# Overcompleteness relation and trace formula for bosons

## Premises and conventions

**Modes.** The system has a finite number $M$ of bosonic modes, with $[a_k,a_l^\dagger]=\delta_{kl}$ and $[a_k,a_l]=0$. The number operators are $\hat n_k=a_k^\dagger a_k$. The occupation states $|n\rangle=|n_1,\dots,n_M\rangle$, with $n_k=0,1,2,\dots$, form an orthonormal basis of Fock space, and $a_k$ lowers $n_k$ by one with the factor $\sqrt{n_k}$. Scalar products are antilinear in their first argument.

**Notation.** For $z=(z_1,\dots,z_M)\in\mathbb C^M$, with an asterisk for complex conjugation,

$$z^n=\prod_k z_k^{n_k},\qquad n!=\prod_k n_k!,\qquad |z|^2=\sum_k|z_k|^2,\qquad z^*\!\cdot w=\sum_k z_k^*w_k .$$

**Coherent states.** The normalised coherent state with label $z$ is

$$|z\rangle=e^{-|z|^2/2}\sum_n\frac{z^n}{\sqrt{n!}}\,|n\rangle . \tag{1}$$

The letters $z,w$ label coherent states, and $m,n$ label occupation states.

**Measure.** Each $z_k$ is integrated over the whole complex plane, with

$$d\nu(z)=\prod_{k=1}^M\frac{d^2z_k}{\pi},\qquad d^2z_k=d(\mathrm{Re}\,z_k)\,d(\mathrm{Im}\,z_k). \tag{2}$$

## Statement

**Theorem 1 (overcompleteness relation).** The coherent states resolve the identity:

$$\int\prod_k\frac{d^2z_k}{\pi}\;|z\rangle\langle z|=\mathbb 1 . \tag{3}$$

The equation holds in the weak sense: for any two vectors $\chi,\psi$ of Fock space, the integral $\int d\nu\,\langle\chi|z\rangle\langle z|\psi\rangle$ converges absolutely and equals $\langle\chi|\psi\rangle$. The family is overcomplete, meaning that it remains complete when any one of its members is removed.

**Theorem 2 (trace formula).** If $A$ is of trace class, then

$$\mathrm{Tr}\,A=\int\prod_k\frac{d^2z_k}{\pi}\;\langle z|A|z\rangle . \tag{4}$$

The formula also holds for every bounded non-negative operator $A$. In that case the two sides are either both finite and equal or both infinite.

**Corollary (free bosons).** For one mode and real $x\ge0$,

$$\langle z|e^{-x a^\dagger a}|z\rangle=\exp\!\left[-(1-e^{-x})\,|z|^2\right]. \tag{5}$$

Let $H=\sum_k\varepsilon_k\hat n_k$, $\hat N=\sum_k\hat n_k$ and $\beta=1/(k_BT)>0$, and let the chemical potential satisfy $\mu<\varepsilon_k$ for all $k$. Then the grand partition function is

$$Z=\mathrm{Tr}\,e^{-\beta(H-\mu\hat N)}=\prod_k\frac{1}{1-e^{-\beta(\varepsilon_k-\mu)}} . \tag{6}$$

## Proof

### Step 1. Overlap and eigenvalue property

Insert (1) twice and use the orthonormality of the occupation states. The sum that remains is a product of exponential series, one for each mode:

$$\langle z|w\rangle=e^{-(|z|^2+|w|^2)/2}\sum_n\frac{(z^*)^n w^n}{n!}=\exp\!\left(-\tfrac12|z|^2-\tfrac12|w|^2+z^*\!\cdot w\right).$$

Setting $w=z$ gives $\langle z|z\rangle=1$. Since $|z-w|^2=|z|^2+|w|^2-2\,\mathrm{Re}(z^*\!\cdot w)$, the squared modulus is

$$|\langle z|w\rangle|^2=e^{-|z-w|^2}. \tag{7}$$

No two coherent states are therefore orthogonal.

Applying $a_k$ to (1) removes the terms with $n_k=0$ and replaces $1/\sqrt{n_k!}$ by $1/\sqrt{(n_k-1)!}$ in the others. Shifting the index $n_k$ by one restores the original series with an extra factor $z_k$. Hence

$$a_k|z\rangle=z_k|z\rangle,\qquad \langle z|\hat n_k|z\rangle=|z_k|^2 . \tag{8}$$

### Step 2. Matrix elements between occupation states

For one mode write $z=\sqrt u\,e^{i\varphi}$. With $r=\sqrt u$, the area element is $r\,dr\,d\varphi=\tfrac12\,du\,d\varphi$, so that

$$\frac{d^2z}{\pi}=du\,\frac{d\varphi}{2\pi},\qquad 0\le u<\infty,\quad 0\le\varphi<2\pi .$$

Two elementary integrals are needed. For integers $m,n$, for $j=0,1,2,\dots$ and for $\lambda>0$,

$$\int_0^{2\pi}\frac{d\varphi}{2\pi}\,e^{i(m-n)\varphi}=\delta_{mn},\qquad \int_0^\infty du\,u^je^{-\lambda u}=\frac{j!}{\lambda^{j+1}} . \tag{9}$$

The second follows from $j$ integrations by parts. Together they give

$$\int\frac{d^2z}{\pi}\,e^{-|z|^2}z^m(z^*)^n=\int_0^\infty du\,e^{-u}u^{(m+n)/2}\int_0^{2\pi}\frac{d\varphi}{2\pi}\,e^{i(m-n)\varphi}=n!\,\delta_{mn}. \tag{10}$$

For $M$ modes both the measure and the integrand factorise, and (10) applies to each factor:

$$\int d\nu\,\langle m|z\rangle\langle z|n\rangle=\prod_k\frac{n_k!\,\delta_{m_kn_k}}{\sqrt{m_k!\,n_k!}}=\delta_{mn}.$$

This is (3) between basis states. The angular integrals remove the off-diagonal elements, and the radial integrals cancel the factorials.

### Step 3. Extension to arbitrary vectors

Let $\psi=\sum_nc_n|n\rangle$ with $\sum_n|c_n|^2<\infty$. Then

$$\langle z|\psi\rangle=e^{-|z|^2/2}\sum_nc_n\frac{(z^*)^n}{\sqrt{n!}} .$$

Because $|z\rangle$ has unit norm, the Cauchy–Schwarz inequality bounds any tail of this series by the square root of the corresponding tail of $\sum_n|c_n|^2$. That bound does not depend on $z$. The series thus converges uniformly, and its squared modulus may be integrated term by term over the angles at fixed $u_k=|z_k|^2$. By (9) the cross terms vanish:

$$\int\prod_k\frac{d\varphi_k}{2\pi}\,|\langle z|\psi\rangle|^2=\sum_n|c_n|^2\prod_k\frac{e^{-u_k}u_k^{n_k}}{n_k!} .$$

All terms on the right are non-negative, so Tonelli's theorem allows the sum to be exchanged with the integrals over the $u_k$. Each of these integrals equals one by (9), which leaves

$$\int d\nu\,|\langle z|\psi\rangle|^2=\sum_n|c_n|^2=\|\psi\|^2 . \tag{11}$$

The Cauchy–Schwarz inequality for integrals, combined with (11), gives

$$\int d\nu\,\bigl|\langle\chi|z\rangle\langle z|\psi\rangle\bigr|\le\|\chi\|\,\|\psi\| . \tag{12}$$

The form $B(\chi,\psi)=\int d\nu\,\langle\chi|z\rangle\langle z|\psi\rangle$ is therefore defined for all pairs of vectors. It is sesquilinear, so the polarisation identity expresses it through its diagonal values:

$$B(\chi,\psi)=\frac14\sum_{j=0}^3 i^{-j}\,B(\chi+i^j\psi,\;\chi+i^j\psi).$$

The scalar product obeys the same identity, and by (11) it has the same diagonal values. Hence $B(\chi,\psi)=\langle\chi|\psi\rangle$, which is (3).

### Step 4. Overcompleteness

Suppose that $\psi$ is orthogonal to every coherent state except possibly one, $|w\rangle$. A single point has measure zero, so the integral in (11) vanishes and $\psi=0$. The family without $|w\rangle$ is thus still complete. This finishes the proof of Theorem 1.

Expansions in coherent states are also not unique. Equation (3) provides the expansion $\psi=\int d\nu\,|z\rangle\langle z|\psi\rangle$. By (11) and the Cauchy–Schwarz inequality, any square-integrable coefficient function defines a vector in the same weak sense. For one mode, take the function $z\,e^{-|z|^2/2}$. By (10), the components of the resulting vector are

$$\int\frac{d^2z}{\pi}\,z\,e^{-|z|^2/2}\langle n|z\rangle=\frac1{\sqrt{n!}}\int\frac{d^2z}{\pi}\,e^{-|z|^2}z^{n+1}=0$$

for every $n$. Any multiple of this function can be added to the coefficient $\langle z|\psi\rangle$ without changing $\psi$.

### Step 5. The trace formula

First let $A$ be bounded and non-negative. It has a bounded self-adjoint square root $A^{1/2}$, and Parseval's identity in the occupation basis gives

$$\langle z|A|z\rangle=\bigl\|A^{1/2}|z\rangle\bigr\|^2=\sum_n\bigl|\langle z|A^{1/2}|n\rangle\bigr|^2 .$$

The terms are non-negative, so Tonelli's theorem permits integration term by term. Applying (11) to each vector $A^{1/2}|n\rangle$ yields

$$\int d\nu\,\langle z|A|z\rangle=\sum_n\bigl\|A^{1/2}|n\rangle\bigr\|^2=\sum_n\langle n|A|n\rangle=\mathrm{Tr}\,A ,$$

whether the sum is finite or infinite.

Now let $A$ be of trace class, and not necessarily self-adjoint. It has a singular value decomposition

$$A=\sum_js_j\,|f_j\rangle\langle g_j|,\qquad s_j\ge0,\quad\sum_js_j<\infty ,$$

with orthonormal sets $f_j$ and $g_j$, and its trace is $\sum_js_j\langle g_j|f_j\rangle$. By (12),

$$\sum_js_j\int d\nu\,\bigl|\langle g_j|z\rangle\langle z|f_j\rangle\bigr|\le\sum_js_j<\infty .$$

Fubini's theorem therefore allows sum and integral to be exchanged, and (3) evaluates each term:

$$\int d\nu\,\langle z|A|z\rangle=\sum_js_j\int d\nu\,\langle g_j|z\rangle\langle z|f_j\rangle=\sum_js_j\langle g_j|f_j\rangle=\mathrm{Tr}\,A .$$

This proves Theorem 2.

### Step 6. The partition function

For one mode, $e^{-x\hat n}$ is diagonal in the occupation basis with eigenvalues $e^{-xn}$. By (1), $|\langle n|z\rangle|^2=e^{-|z|^2}|z|^{2n}/n!$. Therefore

$$\langle z|e^{-x\hat n}|z\rangle=e^{-|z|^2}\sum_{n=0}^\infty\frac{\left(e^{-x}|z|^2\right)^n}{n!}=e^{-|z|^2}\exp\!\left(e^{-x}|z|^2\right),$$

which is (5).

For $M$ modes put $x_k=\beta(\varepsilon_k-\mu)$ and $\lambda_k=1-e^{-x_k}$. The premise $\mu<\varepsilon_k$ makes $x_k$ and $\lambda_k$ positive. The operator $e^{-\beta(H-\mu\hat N)}=\prod_ke^{-x_k\hat n_k}$ has its eigenvalues between 0 and 1, so it is bounded and non-negative, and Theorem 2 applies. The state (1) is a product over modes, so the diagonal element is a product of factors (5). With (9),

$$Z=\prod_k\int\frac{d^2z_k}{\pi}\,e^{-\lambda_k|z_k|^2}=\prod_k\int_0^\infty du_k\,e^{-\lambda_ku_k}=\prod_k\frac1{\lambda_k}.$$

This is (6). Each factor equals the geometric series $\sum_ne^{-x_kn}$, which is the trace for that mode taken in the occupation basis. The condition on $\mu$ is necessary: if some $x_k\le0$, no term of that series is smaller than one, and the trace diverges.

## Consequences for one thermal mode

Take $x>0$, and write $q=e^{-x}$, $\lambda=1-q$ and $u=|z|^2$. The partition function of the mode is $Z_1=1/\lambda$, and its density operator is $\rho=\lambda e^{-x\hat n}$.

**Occupation and variance.** The series in Step 6 is an everywhere convergent power series in $q$, so it may be differentiated term by term. Applying $-\partial/\partial x$ to (5) once and twice gives

$$\langle z|\hat n\,e^{-x\hat n}|z\rangle=qu\,e^{-\lambda u},\qquad\langle z|\hat n^2e^{-x\hat n}|z\rangle=(qu+q^2u^2)\,e^{-\lambda u}.$$

Both operators are bounded and non-negative. Equations (4) and (9) then give the Bose–Einstein occupation and the second moment:

$$\bar n=\mathrm{Tr}(\rho\,\hat n)=\frac q\lambda=\frac1{e^x-1},\qquad\mathrm{Tr}(\rho\,\hat n^2)=\bar n+2\bar n^2 . \tag{13}$$

The variance of the occupation is thus $\bar n(\bar n+1)$. Differentiating (13) shows that this is also $-d\bar n/dx$.

**Distribution of the label.** By (4) and (5), $Q(z)=\langle z|\rho|z\rangle=\lambda e^{-\lambda|z|^2}$ is a probability density with respect to $d^2z/\pi$. Its second moment follows from (9):

$$\int\frac{d^2z}{\pi}\,|z|^2\,Q(z)=\frac1\lambda=\bar n+1 . \tag{14}$$

As $x\to\infty$, $Q$ tends to $e^{-|z|^2}$. By (7) this is the squared overlap of $|z\rangle$ with the vacuum, so the extra unit in (14) reflects the non-orthogonality of the coherent states.

**Classical limit.** If $\hat n$ in the exponent is replaced by its expectation value (8), the integrand of the trace becomes $e^{-x|z|^2}$ and the integral becomes $Z_{\rm cl}=1/x$. Since $1-e^{-x}<x$ for $x>0$, it follows that $Z_{\rm cl}<Z_1$. The ratio $Z_{\rm cl}/Z_1=(1-e^{-x})/x$ tends to one as $x\to0$.

## Illustration: the Einstein model of diamond

The model represents a crystal of $N_{\rm at}$ atoms by $M=3N_{\rm at}$ independent harmonic modes. They share one temperature-independent frequency $\omega_E$, and

$$H_E=\hbar\omega_E\sum_k\left(\hat n_k+\tfrac12\right).$$

The Einstein temperature $\theta_E=\hbar\omega_E/k_B$ is an assumed parameter, set to 1320 K for diamond. It corresponds to a quantum of 114 meV, and the numbers below are those of the model.

The number of vibrational quanta is not constrained, so $\mu=0$ and every mode has $x=\theta_E/T>0$. The zero-point term multiplies (6) by $e^{-x/2}$ for each mode:

$$Z_E=\left(\frac{e^{-x/2}}{1-e^{-x}}\right)^{3N_{\rm at}}=\left[2\sinh(x/2)\right]^{-3N_{\rm at}}.$$

The energy is

$$U=-\frac{\partial\ln Z_E}{\partial\beta}=3N_{\rm at}k_B\theta_E\left(\bar n+\tfrac12\right).$$

With $d\bar n/dx=-\bar n(\bar n+1)$ and $dx/dT=-x/T$, the heat capacity at fixed $\omega_E$ is

$$C=\frac{dU}{dT}=3N_{\rm at}k_B\,x^2\,\bar n(\bar n+1)=3N_{\rm at}k_B\left[\frac{x}{2\sinh(x/2)}\right]^2 .$$

For one mole of atoms, $N_{\rm at}k_B$ is replaced by the gas constant $R$. At $T$ = 300 K the values are as follows.

| Quantity | Formula | Value |
|---|---|---|
| Reduced quantum | $x=\theta_E/T$ | 4.40 |
| Coefficient in the Gaussian (5) | $\lambda=1-e^{-x}$ | 0.98772 |
| Trace for one mode, without the zero-point factor | $Z_1=1/\lambda$ | 1.0124 |
| Mean occupation | $\bar n$ | 0.0124 |
| Molar zero-point energy | $\tfrac32R\theta_E$ | 16.5 kJ/mol |
| Molar thermal energy | $3R\theta_E\bar n$ | 409 J/mol |
| Molar heat capacity | $3Rx^2\bar n(\bar n+1)$ | 6.08 J/(mol K) |

A mode is in its ground state with probability $\langle0|\rho|0\rangle=\lambda$, which is 98.8 per cent. The classical integrand would give $Z_{\rm cl}$ = 0.227 in place of $Z_1$. Because $Z_{\rm cl}$ is proportional to $T$, it would give a thermal energy $k_BT$ per mode and a molar heat capacity $3R$ = 24.9 J/(mol K). The trace formula with the diagonal element (5) gives the fraction 0.244 of that value.

As the temperature $T$ rises at fixed $\theta_E$ = 1320 K, the plotted molar heat capacity climbs from exponentially small values towards the classical value $3R$, which it approaches from below. The temperature of the table, 300 K, lies on the steep part of the curve. At $T=\theta_E$ the heat capacity has already reached 92 per cent of $3R$.

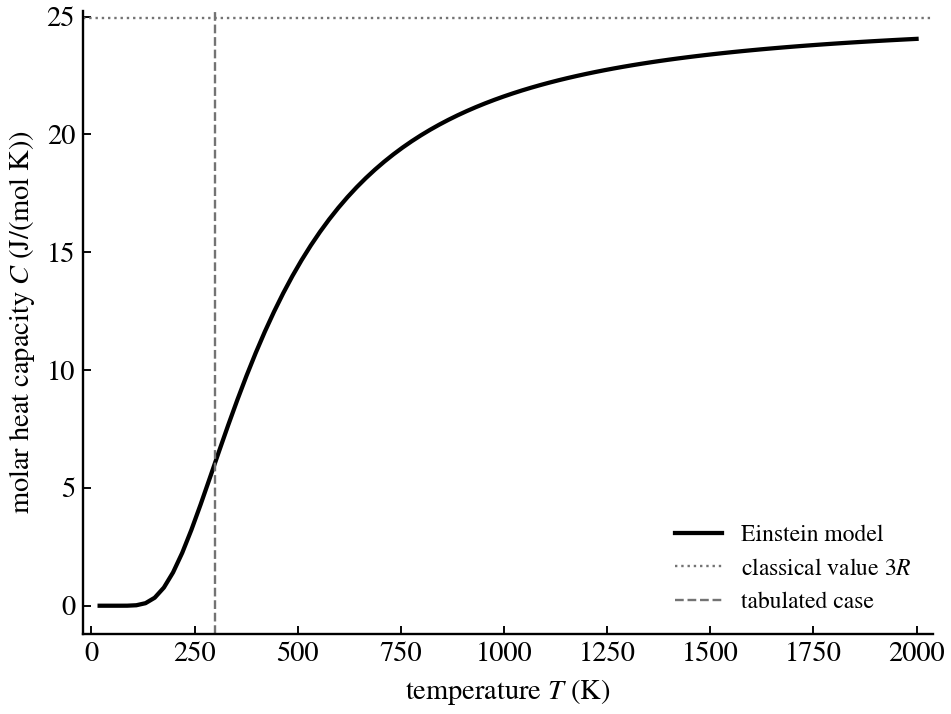

